# Does an open HF bath grow weaker?

Pure hydrogen fluoride boils below room temperature, and water far above it. Many people therefore expect a dilute HF bath left open to lose its strength. A mass balance shows what that would require.

**Claim.** Evaporation strengthens the bath exactly when the fraction of HF lost is smaller than the fraction of total mass lost.

**Proof.** Let the bath have mass $m_0$ and HF weight fraction $w_0$. Let a fraction $\mu$ of the mass evaporate, with $0<\mu<1$, and with it a fraction $\varphi$ of the HF. What remains is $(1-\varphi)w_0m_0$ of HF in $(1-\mu)m_0$ of liquid, so the new weight fraction $w$ obeys

$$\frac{w}{w_0}=\frac{1-\varphi}{1-\mu}.$$

This exceeds 1 exactly when $\varphi<\mu$. ∎

Boiling points do not appear. HF may escape throughout and the bath still strengthen.

**Test.** The drawing shows a model calculation for a well-mixed bath held at 25 °C, with nothing etched or added. It starts with 100 dots, or 1 wt% HF.

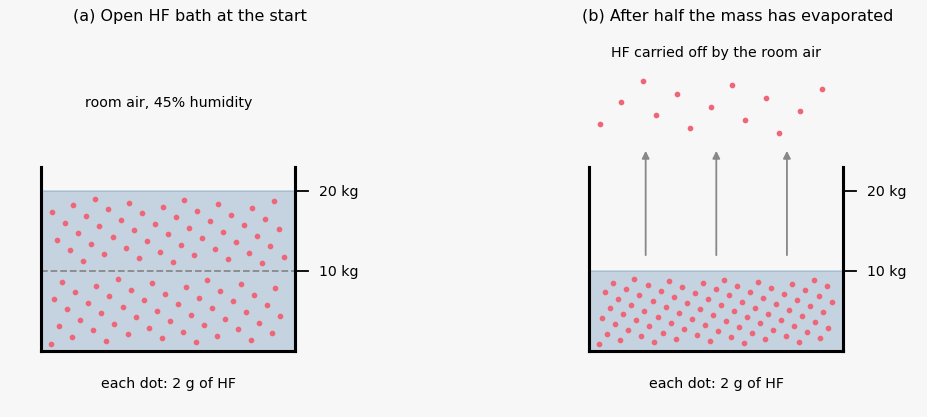

Here $\mu=\tfrac12$, so the break-even loss is 50 dots, as many as lie above the dashed line in (a). Now count the dots above the tank in (b), and call their number $k$. The liquid left behind has the strength

$$w=\frac{2\,(100-k)\ \text{g}}{10\,000\ \text{g}}.$$

Your count should put this near 1.7 wt%. The bath has lost HF and become stronger, because the 10 kg that left was much poorer in HF than the original liquid.

The boiling-point argument predicts a very different panel (b). At 25 °C, pure HF has more than 30 times the vapour pressure of water. If that ratio carried over to the solution, practically every dot would be in the air by now. It doesn't carry over, because water binds HF strongly and ionizes part of it. The calculation represents this with a round value for the volatility of dilute HF, not a fit to measured vapour pressures, so the exact count depends on that choice.

The room matters too. Moist air slows the loss of water but not that of HF. In this model, the starting bath would weaken above about 89% humidity.

**A consequence for the bench.** Refill tank (b) to the 20 kg mark with pure water. The dots still in the liquid now share the original mass, and there are fewer than 100 of them, so the bath is weaker than at the start. Evaporation removed the missing HF, but it was the refill that brought the concentration below 1 wt%.